## Problem

Let $N\ge 1$ be an integer and $0<m<1$. In units with $\hbar=1$ and particle mass $\frac12$ consider

$$H=-\frac{d^2}{dx^2}+N(N+1)\,m\,\mathrm{sn}^2(x|m).$$

1. Show that $H$ has exactly $N$ open gaps.
2. Find the band edges for $N=1$ and $N=2$, and the Bloch solutions for $N=1$.
3. Find the electron bands of a model soliton lattice in doped trans-polyacetylene.

**Conventions.** $m$ is the parameter (the squared modulus) and $\Delta(\varphi)=\sqrt{1-m\sin^2\varphi}$. The amplitude $\varphi(x)$ obeys $\varphi'=\Delta$, $\varphi(0)=0$, so that $\mathrm{sn}=\sin\varphi$, $\mathrm{cn}=\cos\varphi$, $\mathrm{dn}=\Delta$. Let $\Lambda=\int_0^{\pi}d\varphi/\Delta$ and $K=\Lambda/2=\int_0^{\pi/2}d\varphi/\Delta$. The shift $x\to x+\Lambda$ is $\varphi\to\varphi+\pi$, and the potential has period $\Lambda$.

**Theorem used (Hill's equation, real continuous periodic potential).** The eigenvalues for periodic and antiperiodic boundary conditions over one period, counted with multiplicity, order as $E_0<E_1\le E_2<E_3\le E_4<\dots$. The bands are $[E_0,E_1],[E_2,E_3],\dots$. Gap $j$ is $(E_{2j-1},E_{2j})$, whose two ends belong to the same boundary condition. It is closed when they coincide, which is a double eigenvalue. The number of open gaps is therefore half of (number of simple eigenvalues $-\,1$).

## Part 1: counting the gaps

**Step 1: three-term action.** Since $d/dx=\Delta\,d/d\varphi$,

$$H=-(1-m\sin^2\varphi)\,\partial_\varphi^2+m\sin\varphi\cos\varphi\,\partial_\varphi+N(N+1)m\sin^2\varphi .$$

Differentiation gives

$$He^{in\varphi}=\big[n^2+m(N(N+1)-n^2)\sin^2\varphi+inm\sin\varphi\cos\varphi\big]e^{in\varphi},$$

$$H\Delta e^{in\varphi}=\Delta\big[n^2+m+m(N(N+1)-n^2-2)\sin^2\varphi+3inm\sin\varphi\cos\varphi\big]e^{in\varphi}.$$

Insert $\sin^2\varphi=\frac12-\frac14(e^{2i\varphi}+e^{-2i\varphi})$ and $\sin\varphi\cos\varphi=\frac1{4i}(e^{2i\varphi}-e^{-2i\varphi})$. In both cases, with $u_n=w\,e^{in\varphi}$,

$$Hu_n=d_nu_n+p_nu_{n+2}+p_{-n}u_{n-2},\qquad d_n=n^2+\tfrac m2\big(N(N+1)-n^2\big),$$

- **Class A:** $w=1$, $J=N$, $p_n=-\frac m4(N-n)(N+n+1)$.
- **Class B:** $w=\Delta$, $J=N-1$, $p_n=-\frac m4(N-1-n)(N+n+2)$.

In each class take $n\equiv J \pmod 2$. The second factor of $p_n$ vanishes at an $n$ of the wrong parity, so within a class $p_n=0$ if and only if $n=J$.

As $w$ is smooth, positive and $\pi$-periodic, every smooth $f$ with $f(\varphi+\pi)=(-1)^Jf(\varphi)$ is a series $\sum c_nu_n$ with rapidly decreasing $c_n$. The two values of $J$ have opposite parity, so one class holds all periodic eigenfunctions and the other all antiperiodic ones. In a class, $Hf=Ef$ reads

$$(d_n-E)c_n+p_{n-2}c_{n-2}+p_{-(n+2)}c_{n+2}=0. \tag{R}$$

$H$ is symmetric for $\langle f,g\rangle=\int_0^{2\Lambda}f^*g\,dx$ on each class, so $E$ is real.

**Step 2: a finite invariant space.** Let $U=\mathrm{span}\{u_n:|n|\le J\}$, of dimension $J+1$. Since $p_J=0$ stops the upward step at $n=J$ and the downward step at $n=-J$, $HU\subseteq U$. Being symmetric, $H|_U$ is diagonalisable. In (R), started at $n=-J$, the factor of $c_{n+2}$ is nonzero, so $c_{-J}$ fixes the eigenvector. Each eigenspace in $U$ is one-dimensional, and $H|_U$ has $J+1$ distinct eigenvalues.

**Step 3: eigenvalues outside $\mathrm{spec}(H|_U)$ are double.** Let $f$ be a real eigenfunction in the class with such an $E$. Then $f\notin U$. Put $f_+=\sum_{n\ge J+2}c_nu_n$. It is nonzero, since reality gives $c_{-n}=c_n^*$ and $f_+=0$ would put $f$ in $U$. Because $p_J=0$, the equations (R) with $n\ge J+2$ involve no coefficient from $U$, so

$$(H-E)f_+=a\,u_J,\qquad a=p_{-(J+2)}\,c_{J+2}. \tag{S}$$

As $H-E$ is invertible on $U$, there is $u\in U$ with $(H-E)u=a\,u_J$. Then $g=f_+-u$ is an eigenfunction. It contains some $u_n$ with $n\ge J+2$, while $g^*$ contains none. Hence $g$ and $g^*$ are independent, and $E$ is double.

**Step 4: eigenvalues in $\mathrm{spec}(H|_U)$ are simple.** Let $f\in U$ be the eigenfunction, and suppose a second independent one exists in the class. The two-dimensional solution space has a real basis, so it contains a real $g\notin U$. As in Step 3, $g_+\ne0$ and (S) holds for $g_+$.

- *$a\neq0$.* If $c_{J+2}=0$, then (R) at $n=J+2,J+4,\dots$ gives $c_{J+4}=c_{J+6}=\dots=0$, against $g_+\neq0$. Also $p_{-(J+2)}\ne0$.
- *$\langle f,u_J\rangle\neq0$.* Set $b_n=\langle f,u_n\rangle$. Symmetry gives $(E-d_n)b_n=p_nb_{n+2}+p_{-n}b_{n-2}$. If $b_J=0$, then taking $n=J,J-2,\dots,-J+2$, where $p_{-n}\neq0$, makes every $b_n$ with $|n|\le J$ vanish. Then $f\perp U$, which contradicts $0\ne f\in U$.

But $0=\langle(H-E)f,g_+\rangle=\langle f,(H-E)g_+\rangle=a\langle f,u_J\rangle\neq0$, a contradiction.

**Step 5: count.** The simple eigenvalues number $N+1$ from class A and $N$ from class B. They are distinct between classes: an $E$ in both would have Floquet multipliers $+1$ and $-1$, whose product must be $1$ because the Wronskian is constant. There are $(N+1)+N$ simple edges, hence

$$\boxed{\text{number of open gaps}=\frac{(N+1)+N-1}{2}=N.}$$

The edges are the eigenvalues of two tridiagonal matrices, of sizes $N+1$ and $N$.

## Part 2: closed forms

**$N=1$.** Class B has $J=0$ and gives $d_0=m$ with function $\mathrm{dn}$. Class A has $n=\pm1$, $d_{\pm1}=1+\frac m2$ and $p_{-1}=-\frac m2$. The even and odd combinations give

$$E=m\ (\mathrm{dn}),\qquad E=1\ (\mathrm{cn}),\qquad E=1+m\ (\mathrm{sn}).$$

The bands are $[m,1]$ and $[1+m,\infty)$.

**$N=2$.** Class B has $d_{\pm1}=1+\frac{5m}2$ and $p_{-1}=-\frac{3m}2$, which gives $1+m$ ($\mathrm{cn\,dn}$) and $1+4m$ ($\mathrm{sn\,dn}$). Class A, in the order $n=-2,0,2$, has the matrix

$$\begin{pmatrix}4+m&-\frac{3m}2&0\\-m&3m&-m\\0&-\frac{3m}2&4+m\end{pmatrix}.$$

The odd vector gives $4+m$ ($\mathrm{sn\,cn}$). The even vectors give $(E-3m)(E-4-m)=3m^2$, that is $E^2-4(1+m)E+12m=0$. With $r=\sqrt{1-m+m^2}$ the ordered edges are

$$2(1+m)-2r\;<\;1+m\;<\;1+4m\;<\;4+m\;<\;2(1+m)+2r .$$

The first inequality is $(1+m)^2<4r^2$, or $3(1-m)^2>0$. The last is $(2-m)^2<4r^2$, or $3m^2>0$. The middle two follow from $0<m<1$.

Step 5 of Part 1, the count of simple edges, is illustrated here for $N=2$ by the five band edges plotted against $m$. Counted from below, the gaps lie between the second and third curves and between the fourth and fifth; both are open for all $0<m<1$ and close as $m\to0$. As $m\to1$ the two finite bands shrink to zero width instead.

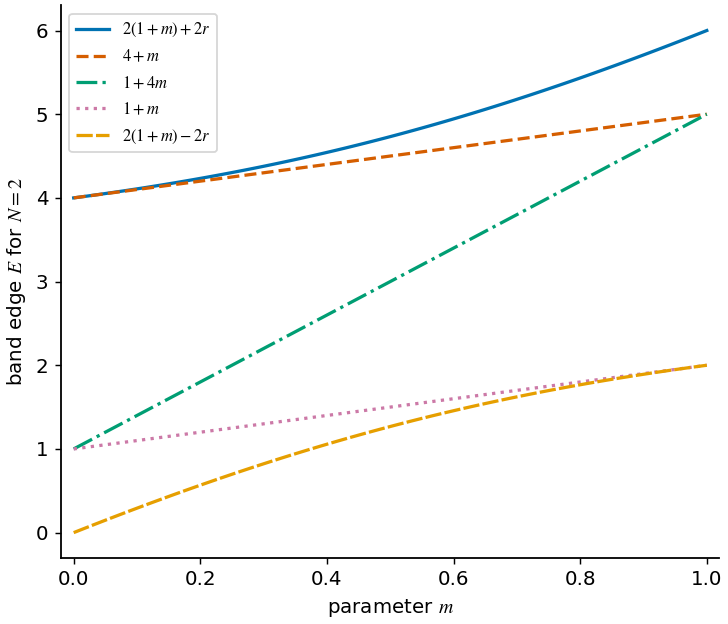

**Bloch solutions for $N=1$.** Let $\wp,\zeta,\sigma$ be the Weierstrass functions with half-periods $K$ and $iK'$, where $K'=K(1-m)$. From $\wp(x)=\mathrm{sn}^{-2}x-\frac{1+m}3$ and $\mathrm{sn}(x+iK')=1/(\sqrt m\,\mathrm{sn}\,x)$,

$$m\,\mathrm{sn}^2x=\wp(z)+\tfrac{1+m}{3},\qquad z=x+iK'.$$

For $\alpha$ not a lattice point take

$$\psi_\alpha(x)=\frac{\sigma(x+iK'+\alpha)}{\sigma(x+iK')}\,e^{-\zeta(\alpha)x}.$$

Then $L=\psi_\alpha'/\psi_\alpha=\zeta(z+\alpha)-\zeta(z)-\zeta(\alpha)$. The addition theorem gives $L^2=\wp(z+\alpha)+\wp(z)+\wp(\alpha)$, and $\zeta'=-\wp$ gives $L'=\wp(z)-\wp(z+\alpha)$. So $\psi_\alpha''/\psi_\alpha=L^2+L'=2\wp(z)+\wp(\alpha)$, and

$$H\psi_\alpha=E\psi_\alpha,\qquad E=\tfrac23(1+m)-\wp(\alpha).$$

From $\sigma(z+\Lambda)=-e^{2\zeta(K)(z+K)}\sigma(z)$ the Bloch factor over one period is $e^{2\alpha\zeta(K)-\Lambda\zeta(\alpha)}$. At the half-periods $\wp(\alpha)=\frac{2-m}3,\;m-\frac{1+m}3,\;-\frac{1+m}3$, which returns $E=m,1,1+m$.

## Part 3: soliton lattice

**Model.** Near the Fermi points of the chain take the continuum Hamiltonian

$$h=-i\hbar v\,\sigma_3\,\partial_X+D(X)\,\sigma_1,\qquad D(X)=\hbar vq\,W(qX),\qquad W=\frac{m\,\mathrm{sn\,cn}}{\mathrm{dn}},$$

where $\sigma_i$ are Pauli matrices and $D$ is the assumed dimerisation profile. The shifts $\mathrm{sn}\to\mathrm{cn}/\mathrm{dn}$, $\mathrm{cn}\to-\sqrt{1-m}\,\mathrm{sn}/\mathrm{dn}$, $\mathrm{dn}\to\sqrt{1-m}/\mathrm{dn}$ under $x\to x+K$ give $W(x+K)=-W(x)$. $W$ changes sign once per length $K$, so the soliton spacing is $\ell=K(m)/q$.

**Reduction to $N=1$.** Squaring, with $\sigma_3\sigma_1=i\sigma_2$ and $x=qX$,

$$h^2=(\hbar vq)^2\big[-\partial_x^2+W^2+\sigma_2W'\big].$$

Since $W=-\mathrm{dn}'/\mathrm{dn}$ and $\mathrm{dn}$ solves the $N=1$ equation at $E=m$,

$$W^2-W'=\frac{\mathrm{dn}''}{\mathrm{dn}}=N(N+1)\,m\,\mathrm{sn}^2x-m\qquad(N=1).$$

Replacing $x$ by $x+K$ gives $W^2+W'=N(N+1)\,m\,\mathrm{sn}^2(x+K)-m$, again with $N=1$. Both eigenvalues of $\sigma_2$ lead to the $N=1$ Lamé operator shifted by $-m$, so $h^2/(\hbar vq)^2$ has the spectrum $[0,1-m]\cup[1,\infty)$. As $\sigma_2h\sigma_2=-h$, the spectrum of $h$ is symmetric about zero:

$$|\varepsilon|\le\hbar vq\sqrt{1-m}\quad\text{(midgap band)},\qquad |\varepsilon|\ge\hbar vq .$$

**Numbers.** Let the doping set $\ell=$ 2 nm. Assume the model parameters $\hbar v=$ 0.5 eV nm and outer edge $\hbar vq=$ 0.7 eV. Then

- $K(m)=q\ell=$ 2.80, whose root is $m=$ 0.9373;
- the midgap band reaches from $-$0.175 eV to $+$0.175 eV, a width of 0.350 eV;
- each of the two gaps beside it is $\hbar vq\,(1-\sqrt{1-m})=$ 0.525 eV wide.

These are results of the model with the assumed profile and parameters.